Dear colleague,

The Zn–O force constant that the Universal Force Field (UFF) gives you for a zinc carboxylate framework rests on an assumption that can be dropped without adding a parameter. It is that the repulsion between two atoms bonded to a common neighbour, a 1–3 pair, resists bending but not stretching.

Each atom carries a positive effective charge Z_i e, and a pair repels with energy G Z_i Z_j/r, where G = e²/(4πε₀). A force constant is a second derivative of the energy at the natural geometry. In a bond the repulsion is balanced by an attraction linear in the length:

E(r) = F r + G Z_i Z_j/r.

The minimum lies at the natural length r_ij if F = G Z_i Z_j/r_ij². The linear term has no curvature, which leaves the Badger-type law

k₀ = 2G Z_i Z_j/r_ij³.   (1)

UFF takes 2G as 664.12 kcal Å/mol and prescribes

r_ij = r_i + r_j − 0.1332 (r_i + r_j) ln n − r_EN,   (2)

with atomic radii r_i and r_j, bond order n and an electronegativity correction r_EN.

For an angle θ with vertex j between bonds i–j and j–k, write a = r_ij, b = r_jk and ρ = r_ik, so that ρ² = a² + b² − 2ab cos θ. The 1–3 repulsion is V = G Z_i Z_k/ρ. Since ∂ρ/∂θ = ab sin θ/ρ, a second differentiation gives, at the natural angle θ₀,

∂²V/∂θ² = G Z_i Z_k ab S,   S = (3ab sin²θ₀ − ρ² cos θ₀)/ρ⁵.   (3)

UFF keeps the shape S and uses it with the prefactor 664.12 Z_i Z_k, lengths being in ångströms. This replaces ab in (3) by 2 Å², a convention that does not affect what follows.

The assumption enters here. V depends on a and b as well as on θ, yet it has been differentiated with respect to θ alone, and (1) contains no trace of it.

To drop the assumption, take a single energy: the repulsions of all bonded and 1–3 pairs, plus a term linear in each bond length and each angle. More distant pairs are left out. Choose the linear coefficients to cancel the first derivatives of the repulsions, so that the natural geometry stays stationary. The linear terms again have no curvature in these coordinates. I define a stretching constant with all angles and all other bond lengths held fixed.

Let φ and ψ be the interior angles of the triangle ijk at i and at k. Then

∂ρ/∂a = (a − b cos θ)/ρ = cos φ,   ∂²ρ/∂a² = sin²φ/ρ,

and likewise ∂ρ/∂b = cos ψ. The chain rule gives

∂²V/∂a² = G Z_i Z_k (2 cos²φ − sin²φ)/ρ³ = G Z_i Z_k (3 cos²φ − 1)/ρ³.   (4)

The first correction to (1) is the sum of (4) over all angles that contain the bond. Differentiating ∂V/∂a = −G Z_i Z_k (a − b cos θ)/ρ³ with respect to b gives a coupling between adjacent bonds as well:

∂²V/∂a∂b = G Z_i Z_k (3 cos φ cos ψ + cos θ)/ρ³.   (5)

For your framework I take a model site: zinc in a regular tetrahedron of four oxygens, each bonded to one carboxylate carbon. All its parameters are assumed, so the numbers are the model's. The charges are Z_Zn = 1.3, Z_O = 2.3 and Z_C = 1.9. The radii are 1.2 Å for Zn and 0.7 Å for O, with n = 0.5 and r_EN = 0.1 Å. The O–C length is 1.3 Å and the Zn–O–C angle is 130°. Equation (2) gives a Zn–O length d = 1.98 Å, and (1) gives k₀ = 258 kcal/(mol Å²), or 179 N/m.

Each Zn–O bond belongs to three O–Zn–O angles and one Zn–O–C angle. In the tetrahedron cos θ₀ = −1/3, ρ² = 8d²/3 and cos²φ = cos²ψ = 2/3. By (4), each O···O pair then adds

u = G Z_O²/(8d²/3)^(3/2) = 52.3 kcal/(mol Å²).

Relative to (1), the three together add

3u/k₀ = (9√6/64) Z_O/Z_Zn = 0.609,

independently of the bond length. For the Zn···C pair, ρ = 2.98 Å and cos φ = 0.943, with φ at the zinc. Equation (4) then gives w = 51.5 kcal/(mol Å²), or 0.200 k₀. The corrected constant is

k = k₀ + 3u + w = 466 kcal/(mol Å²),

or 324 N/m. This is 81 % above k₀, and the oxygen pairs supply the larger part of the increase. Every term is quadratic in the charges, so scaling all of them by a common factor leaves this percentage unchanged.

By (5), any two Zn–O bonds of the site are also coupled, with constant 5u/3. The matrix of the four stretches has k on its diagonal and 5u/3 everywhere else. Its eigenvalue for breathing, with all four bonds lengthening equally, is

k + 5u = 728 kcal/(mol Å²).

For the three independent patterns whose length changes sum to zero it is

k − 5u/3 = 379 kcal/(mol Å²).

Under the original assumption all four eigenvalues equal k₀. If you inverted (1) to obtain the product Z_Zn Z_O from a stiffness of this model site, you would therefore overestimate it by a factor of 1.81 using the single-bond constant, and by 2.83 using the breathing constant.

How much does this overestimate depend on the assumed zinc charge? The plot shows the single-bond constant and the two distinct eigenvalues, each divided by k₀, against Z_Zn, with the geometry, Z_O = 2.3 and Z_C = 1.9 held fixed. The contribution of the oxygen pairs to these ratios falls as 1/Z_Zn, so the three curves draw together as the charge grows, but all stay above 1 + w/k₀ = 1.20, which does not depend on Z_Zn.

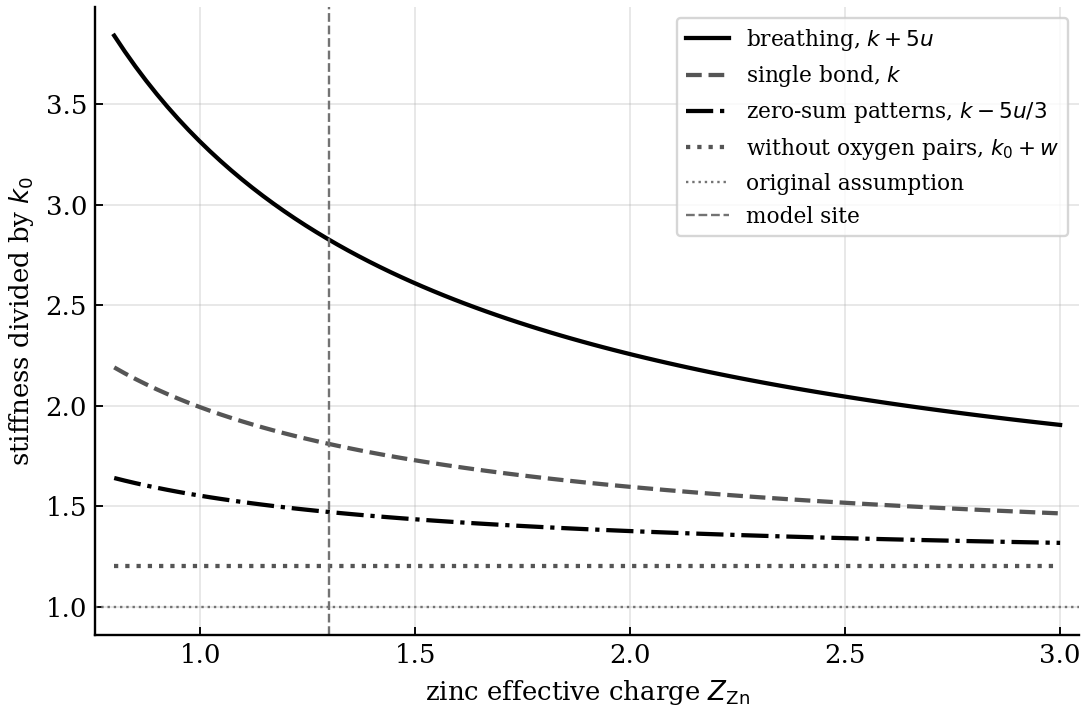

